## How do I get efficiency, signal phase and $\chi$ from heterodyne qubit readout?

I drive a cavity at its mean frequency, with $H=\chi\sigma_z a^\dagger a+\varepsilon(a+a^\dagger)$ in the rotating frame ($\hbar=1$), $\chi\ll\kappa$ and no qubit flips. An equal beam splitter feeds two homodyne detectors with local-oscillator phases 0 (I) and $\pi/2$ (Q). These data were made for the exercise and rounded:

- energy decay rate $\kappa=30\ \mathrm{\mu s^{-1}}$ and integration time $\tau=8\ \mathrm{\mu s}$, both without error
- separately calibrated photon number $\bar n=5\pm0.2$
- extra decay rate of the qubit coherence due to the drive, $\Gamma=0.49\pm0.01\ \mathrm{\mu s^{-1}}$
- distance between the mean integrated records for $\sigma_z=\pm1$, in standard deviations of one record: $D_I=2.41\pm0.03$, $D_Q=1.37\pm0.03$

What are the total efficiency $\eta$, the signal phase $\theta$ and $|\chi|$, and how do the errors carry through?

---

## Answer

**From photon counts to the records.** Let $c=\sqrt\kappa\,a$. The shift $c\to c+\beta$, $H\to H-\tfrac i2(\beta^*c-\beta c^\dagger)$ leaves the unconditional generator $\mathcal L$ unchanged. For real $\beta$, counting with efficiency $\eta$ gives

$$d\rho=\mathcal L\rho\,dt+\left[\frac{(c+\beta)\rho(c^\dagger+\beta)}{\langle(c^\dagger+\beta)(c+\beta)\rangle}-\rho\right](dN-\overline{dN}).$$

As $\beta\to\infty$, the bracket tends to $\beta^{-1}\mathcal H[c]\rho$, with $\mathcal H[c]\rho=c\rho+\rho c^\dagger-\langle c+c^\dagger\rangle\rho$, and $dN-\overline{dN}\to\sqrt\eta\,\beta\,dW$. Hence, for homodyne detection (Itô, $dW^2=dt$),

$$d\rho=\mathcal L\rho\,dt+\sqrt\eta\,\mathcal H[c]\rho\,dW,\qquad I\,dt=\sqrt\eta\langle c+c^\dagger\rangle dt+dW.$$

With the beam splitter, each detector has efficiency $\eta/2$, and the second sees $-ic$:

$$d\rho=\mathcal L\rho\,dt+\sqrt{\eta/2}\,\big(\mathcal H[c]\rho\,dW_I+\mathcal H[-ic]\rho\,dW_Q\big).$$

The noises $dW_I$ and $dW_Q$ are independent; both signals depend on the same qubit.

**Qubit signal.** The steady cavity amplitudes are $\alpha_\pm=-i\varepsilon/(\kappa/2\pm i\chi)$, so

$$\Gamma=\frac\kappa2|\alpha_+-\alpha_-|^2=\frac{8\chi^2\bar n/\kappa}{1+4\chi^2/\kappa^2}\simeq\frac{8\chi^2\bar n}{\kappa}.$$

For $\chi\ll\kappa$ the field follows the qubit, and $c\to c_0+\sqrt{\Gamma/2}\,e^{i\theta}\sigma_z$, where $\theta$ is measured from the I axis. The constant $c_0$ moves both means equally. For $\kappa\tau\gg1$ the start-up transient is dropped. Each integrated record has variance $\tau$, so

$$D_I=2\sqrt{\eta\Gamma\tau}\cos\theta,\qquad D_Q=2\sqrt{\eta\Gamma\tau}\sin\theta.$$

**Inversion.** With $D^2=D_I^2+D_Q^2$ and both separations positive,

$$\eta=\frac{D^2}{4\Gamma\tau},\qquad \theta=\arctan\frac{D_Q}{D_I},\qquad |\chi|=\sqrt{\frac{\Gamma\kappa}{8\bar n}}.$$

**Errors.** To first order,

$$\frac{d\eta}{\eta}=\frac{2(D_I\,dD_I+D_Q\,dD_Q)}{D^2}-\frac{d\Gamma}{\Gamma},\qquad d\theta=\frac{D_I\,dD_Q-D_Q\,dD_I}{D^2},$$

$$\frac{d|\chi|}{|\chi|}=\frac12\left(\frac{d\Gamma}{\Gamma}-\frac{d\bar n}{\bar n}\right).$$

For independent data errors, with $s$ the common error of $D_I$ and $D_Q$,

$$\frac{\sigma_\eta}{\eta}=\sqrt{\frac{4s^2}{D^2}+\frac{\sigma_\Gamma^2}{\Gamma^2}},\qquad \sigma_\theta=\frac sD,\qquad \frac{\sigma_\chi}{|\chi|}=\frac12\sqrt{\frac{\sigma_\Gamma^2}{\Gamma^2}+\frac{\sigma_{\bar n}^2}{\bar n^2}}.$$

**Results**

- $\eta=0.490\pm0.015$
- $\theta=29.6^\circ\pm0.6^\circ$
- $|\chi|=0.606\pm0.014\ \mathrm{\mu s^{-1}}$

The shared $\Gamma$ gives $\eta$ and $|\chi|$ a correlation coefficient of $-0.31$: raising $\Gamma$ lowers $\eta$ and raises $|\chi|$. The inferred ratio $|\chi|/\kappa=0.020$ makes the dropped term $4\chi^2/\kappa^2=0.0016$.

**Homodyne prediction.** Sending the whole field to one detector at local-oscillator phase $\theta$ gives a separation $\sqrt2\,D=3.92\pm0.04$ for the same $\tau$. The error in $\Gamma$ doesn't enter this prediction.

How closely must the local-oscillator phase $\phi$ match $\theta$ for homodyne detection to beat the two heterodyne records combined? The plot shows the homodyne separation $\sqrt2\,D\,|\cos(\phi-\theta)|$ against $\phi$, with $\eta$, $\Gamma$ and $\tau$ held fixed, and the heterodyne value $D=2.77$ as a horizontal line. The curve peaks at $\phi=\theta$ and falls below that line once $\phi$ is more than $45^\circ$ away from $\theta$.

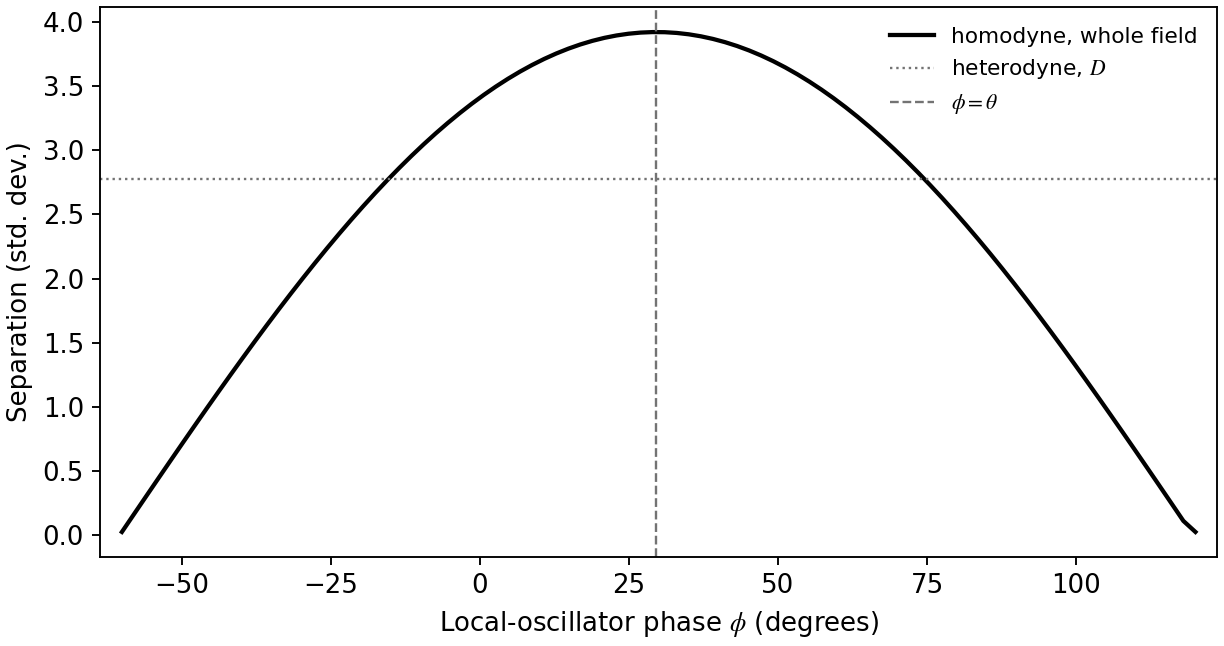

